\section*{Flat-profile condition for a tilted cosine source and a rotating substrate}

\subsection*{1. Premises and conventions}

The wafer lies in the plane $z=h$ and turns about the $z$ axis, which passes through its centre. The source lies at $(s,0,0)$, with $s>0$ and $h>0$. Its surface normal lies in the $xz$ plane. The tilt $b$ is measured from the $+z$ direction and counts positive when the normal leans towards the rotation axis:
\begin{equation}
\mathbf n=(-\sin b,\;0,\;\cos b),\qquad -\frac{\pi}{2}<b<\frac{\pi}{2}.
\end{equation}
The model rests on five premises.
\begin{enumerate}
\item The source is a point element that emits $\dot N$ atoms per unit time at a steady rate.
\item Emission follows the cosine (Lambert) law. At angle $\theta$ from $\mathbf n$, the rate per unit solid angle is $(\dot N/\pi)\cos\theta$ for $\theta<\pi/2$ and zero otherwise.
\item Atoms fly in straight lines without collisions.
\item Each atom stays where it lands and adds the same volume $v$ to the film.
\item The wafer turns at constant angular speed, and the deposition time $t_d$ covers a whole number of turns.
\end{enumerate}
The factor $1/\pi$ in premise 2 gives the correct total, because
\begin{equation}
\int_0^{2\pi}\!d\varphi'\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta=\pi .
\end{equation}
Lengths are scaled by $h$:
\begin{equation}
q=\frac{s}{h},\qquad \rho=\frac{r}{h},\qquad u=\rho^2,\qquad K=1+q^2 .
\end{equation}
Every wafer point considered must lie in the emitting half-space of the source. At the centre this requires
\begin{equation}
A\equiv\cos b+q\sin b>0. \label{eq:visible}
\end{equation}
By continuity, a neighbourhood of the centre is then in view as well, which suffices for an expansion about $r=0$.

\subsection*{2. Flux at one instant}

A wafer point at radius $r$ and azimuth $\varphi$ is reached from the source by the vector
\begin{equation}
\mathbf d=h\,(\rho\cos\varphi-q,\;\rho\sin\varphi,\;1).
\end{equation}
Its squared length and its projection on the source normal are
\begin{equation}
d^2=h^2\left(1+q^2+\rho^2-2q\rho\cos\varphi\right),
\end{equation}
\begin{equation}
\mathbf n\cdot\mathbf d=h\left[\cos b+\sin b\,(q-\rho\cos\varphi)\right].
\end{equation}
The emission angle obeys $\cos\theta=\mathbf n\cdot\mathbf d/d$. The incidence angle $i$, measured from the wafer normal, obeys $\cos i=h/d$. A wafer element $dS$ subtends the solid angle $\cos i\,dS/d^2$ at the source. The arrival rate per unit area is therefore
\begin{equation}
F=\frac{\dot N}{\pi}\,\frac{\cos\theta\cos i}{d^2}
=\frac{\dot N}{\pi h^2}\,
\frac{\cos b+\sin b\,(q-\rho\cos\varphi)}{\left(1+q^2+\rho^2-2q\rho\cos\varphi\right)^2}.
\label{eq:flux}
\end{equation}

\subsection*{3. Average over the rotation}

By premise 5, a point fixed on the wafer spends equal times in equal intervals of $\varphi$. Its film thickness is $v\,t_d$ times the azimuthal mean of $F$. Write
\begin{equation}
P=K+u,\qquad Q=2q\rho .
\end{equation}
Since $P-Q=1+(q-\rho)^2>0$ and $Q\ge 0$, we have $P>Q\ge0$, and the denominator never vanishes.

The basic mean follows from $w=\tan(\varphi/2)$, for which $d\varphi=2\,dw/(1+w^2)$ and $\cos\varphi=(1-w^2)/(1+w^2)$:
\begin{equation}
\frac1{2\pi}\int_{-\pi}^{\pi}\frac{d\varphi}{P-Q\cos\varphi}
=\frac1\pi\int_{-\infty}^{\infty}\frac{dw}{(P-Q)+(P+Q)w^2}
=\frac1{\sqrt{P^2-Q^2}} .
\label{eq:mean}
\end{equation}
Treat $P$ and $Q$ as independent variables in this identity. The integrand is smooth for $P>|Q|$, so differentiation under the integral is allowed. Applying $-\partial/\partial P$ and $\partial/\partial Q$ gives
\begin{equation}
\left\langle\frac{1}{(P-Q\cos\varphi)^2}\right\rangle=\frac{P}{(P^2-Q^2)^{3/2}},
\end{equation}
\begin{equation}
\left\langle\frac{\cos\varphi}{(P-Q\cos\varphi)^2}\right\rangle=\frac{Q}{(P^2-Q^2)^{3/2}} .
\end{equation}
The numerator of the flux is $A-\rho\sin b\cos\varphi$. The thickness is therefore
\begin{equation}
\delta(r)=\frac{v\dot N t_d}{\pi h^2}\,
\frac{A(K+u)-2q\,u\sin b}{\left(P^2-Q^2\right)^{3/2}} .
\label{eq:thickness}
\end{equation}
The quantity in the denominator expands to
\begin{equation}
P^2-Q^2=(K+u)^2-4q^2u=K^2+2(1-q^2)u+u^2 .
\end{equation}
At $u=0$ the fraction equals $A/K^2$. Dividing by the centre value and setting $\tau=\tan b$, so that $\sin b/A=\tau/(1+q\tau)$, gives
\begin{equation}
\frac{\delta(r)}{\delta(0)}=
\frac{1+\alpha u}{\left(1+\beta u+\gamma u^2\right)^{3/2}},
\label{eq:profile}
\end{equation}
\begin{equation}
\alpha=\frac1K\left(1-\frac{2q\tau}{1+q\tau}\right),\qquad
\beta=\frac{2(1-q^2)}{K^2},\qquad
\gamma=\frac1{K^2}.
\end{equation}
The prefactor has cancelled, so the relative profile depends on $q$, $b$ and $r/h$ but not on the emission rate or the atomic volume.

\subsection*{4. The $r^2$ coefficient}

The profile depends on $r$ through $u=r^2/h^2$, so its expansion contains no odd powers of $r$. To first order in $u$,
\begin{equation}
\frac{\delta(r)}{\delta(0)}=1+c_1\frac{r^2}{h^2}+O\!\left(\frac{r^4}{h^4}\right),
\qquad c_1=\alpha-\frac32\beta .
\end{equation}
Substitution of $\alpha$ and $\beta$ gives
\begin{equation}
K^2c_1=K-\frac{2Kq\tau}{1+q\tau}-3(1-q^2).
\end{equation}
Since $K-3(1-q^2)=4q^2-2$,
\begin{equation}
c_1=\frac{2}{K^2}\left[\,2q^2-1-\frac{(1+q^2)\,q\tau}{1+q\tau}\right].
\label{eq:c1}
\end{equation}

\subsection*{5. The flat-profile condition}

Set $c_1=0$. Condition (\ref{eq:visible}) and $\cos b>0$ ensure $1+q\tau>0$, so multiplication by $1+q\tau$ is reversible:
\begin{equation}
(2q^2-1)(1+q\tau)=(1+q^2)\,q\tau .
\end{equation}
Collecting the terms in $\tau$ gives
\begin{equation}
2q^2-1=q\tau\left[(1+q^2)-(2q^2-1)\right]=q\tau\,(2-q^2).
\label{eq:linear}
\end{equation}
For $q^2=2$ this would read $3=0$, so no tilt in the stated range works. For $q^2\ne2$,
\begin{equation}
\boxed{\;\tan b=\frac{2q^2-1}{q\,(2-q^2)}\;}
\label{eq:flat}
\end{equation}
This value must also place the wafer centre in view. From the boxed result,
\begin{equation}
1+q\tan b=\frac{1+q^2}{2-q^2},
\end{equation}
which is positive when $q^2<2$ and negative when $q^2>2$. Within $|b|<\pi/2$ the flat-profile condition therefore has one solution for each $0<q<\sqrt2$ and none for $q\ge\sqrt2$.

The sign of the tilt follows from the numerator. The source leans outwards for $q<1/\sqrt2$, stands upright at $q=1/\sqrt2$, and leans towards the axis for $1/\sqrt2<q<\sqrt2$.

\subsection*{6. Source aimed at the wafer centre}

The line from the source to the wafer centre has $\tan b=s/h=q$. Insert $\tau=q$ in (\ref{eq:linear}):
\begin{equation}
2q^2-1=q^2(2-q^2)\quad\Longleftrightarrow\quad q^4=1 .
\end{equation}
The one positive solution is $q=1$. A centre-aimed source thus cancels the $r^2$ term at $s=h$, $b=45^\circ$, and at no other offset. For general $q$, (\ref{eq:c1}) with $\tau=q$ becomes
\begin{equation}
c_1^{\rm aim}=\frac{2(q^2-1)}{(1+q^2)^2}.
\end{equation}
Centre aiming gives a film that initially thins away from the centre for $q<1$ and initially thickens for $q>1$.

The plot below shows the flat-profile tilt and the centre-aimed tilt against the offset ratio $q$, the only parameter on which either depends. The flat-profile tilt passes through the upright position at $q=1/\sqrt2$ and meets the centre-aimed tilt only at $q=1$. It lies below the centre-aimed tilt for smaller offsets and above it for larger ones.

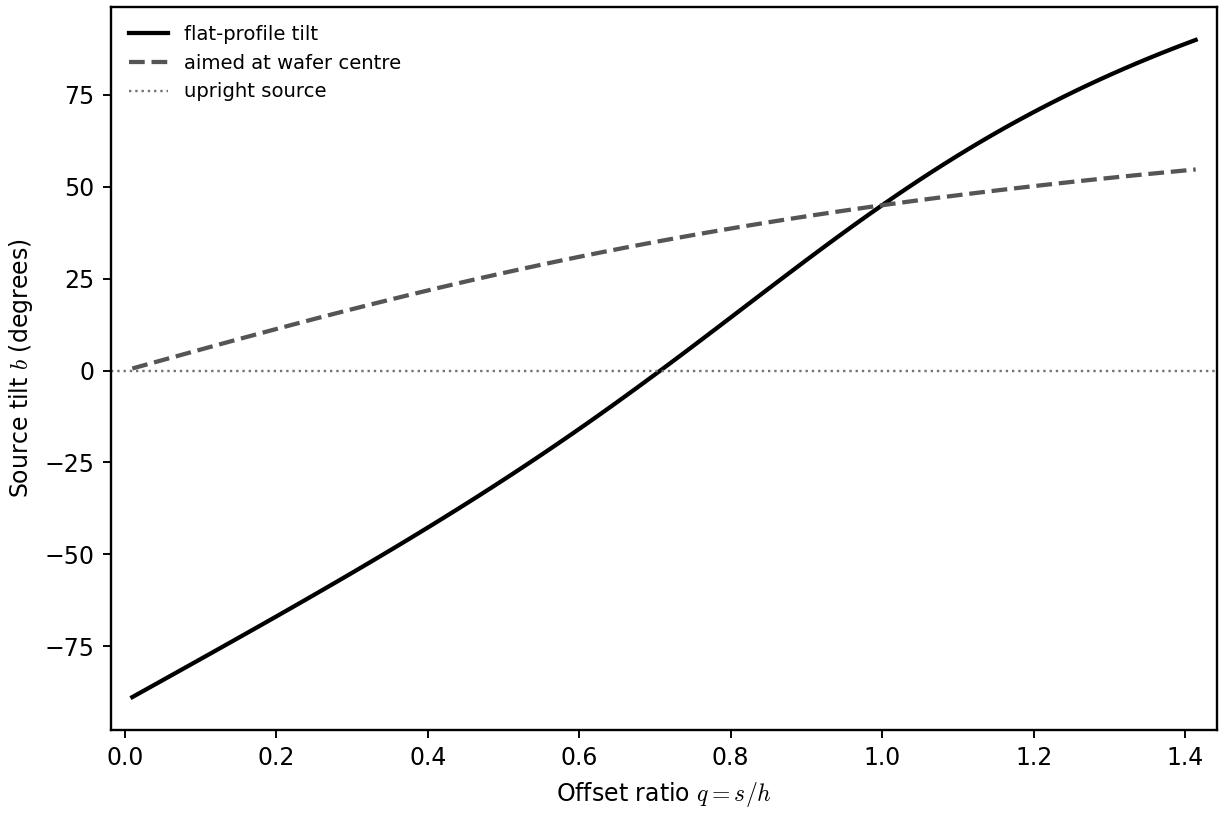

\subsection*{7. Effect of a tilt error}

Differentiate (\ref{eq:c1}) at fixed $q$, using $d\tau/db=1/\cos^2 b$:
\begin{equation}
\frac{dc_1}{db}=-\frac{2}{K}\,\frac{q}{(1+q\tau)^2\cos^2 b}
=-\frac{2q}{(1+q^2)(\cos b+q\sin b)^2}<0 .
\end{equation}
Too little tilt towards the axis leaves $c_1>0$, and the film initially thickens away from the centre. Too much tilt leaves $c_1<0$, and the film initially thins.

\subsection*{8. What remains at the flat tilt}

At the flat tilt $\alpha=3\beta/2$. Expand the denominator of (\ref{eq:profile}) with $(1+x)^{-3/2}=1-\frac32x+\frac{15}{8}x^2+O(x^3)$ and $x=\beta u+\gamma u^2$. The coefficient of $u^2$ is
\begin{equation}
c_2=-\frac32\gamma+\frac{15}{8}\beta^2-\frac32\alpha\beta
=-\frac32\gamma-\frac38\beta^2 .
\end{equation}
Inserting $\beta$ and $\gamma$,
\begin{equation}
c_2=-\frac{3}{2K^4}\left[(1+q^2)^2+(1-q^2)^2\right]
=-\frac{3(1+q^4)}{(1+q^2)^4}.
\end{equation}
Hence
\begin{equation}
\frac{\delta(r)}{\delta(0)}=1-\frac{3(1+q^4)}{(1+q^2)^4}\,\frac{r^4}{h^4}
+O\!\left(\frac{r^6}{h^6}\right).
\label{eq:quartic}
\end{equation}
For $q\le1$ the largest deviation on the wafer lies at its edge. To show this, take the logarithmic derivative of (\ref{eq:profile}) with $\alpha=3\beta/2$:
\begin{equation}
\frac{d}{du}\ln\frac{\delta(r)}{\delta(0)}
=-\frac32\,\frac{u\left(\frac12\beta^2+2\gamma+2\beta\gamma u\right)}
{\left(1+\frac32\beta u\right)\left(1+\beta u+\gamma u^2\right)} .
\end{equation}
For $q\le1$ we have $\beta\ge0$ and $\gamma>0$. The derivative is then negative for every $u>0$, and the thickness falls monotonically from centre to edge, provided all wafer points remain in view.

\subsection*{9. Illustration: confocal Co gun over a rotating wafer}

A Co gun is represented by the point cosine source of the premises. The wafer diameter is 100 mm and the offset ratio is $q=$ 0.9. The height is an assumed model parameter, $h=$ 150 mm, which places the source at $s=$ 135 mm from the axis. The wafer edge lies at $\rho=$ 0.333.

The boxed condition gives
\begin{equation}
\tan b=0.579,\qquad b=30.1^\circ .
\end{equation}
Aiming at the wafer centre would instead require $b=$ 42.0$^\circ$. For both tilts, and for an upright source, $0\le b<\pi/2$ and $\rho<q$ over the whole wafer. Then $\cos b+\sin b\,(q-\rho\cos\varphi)>0$, so every wafer point is in view throughout the rotation.

The full profile (\ref{eq:profile}) gives these edge thicknesses relative to the centre:
\begin{center}
\begin{tabular}{lcc}
Source orientation & Tilt (degrees) & $\delta(\mathrm{edge})/\delta(0)$ \\
\hline
Upright & 0 & 1.035 \\
Flat-profile tilt & 30.1 & 0.9944 \\
Aimed at centre & 42.0 & 0.9818
\end{tabular}
\end{center}
At the flat-profile tilt the edge is thinner than the centre by 0.562 \%, and the $r^4$ term of (\ref{eq:quartic}) alone gives 0.571 \%. With the source aimed at the centre, the edge is thinner by 1.82 \%. In this model, turning the gun from the centre-aimed direction to the flat-profile tilt reduces the edge deficit by a factor of 3.24.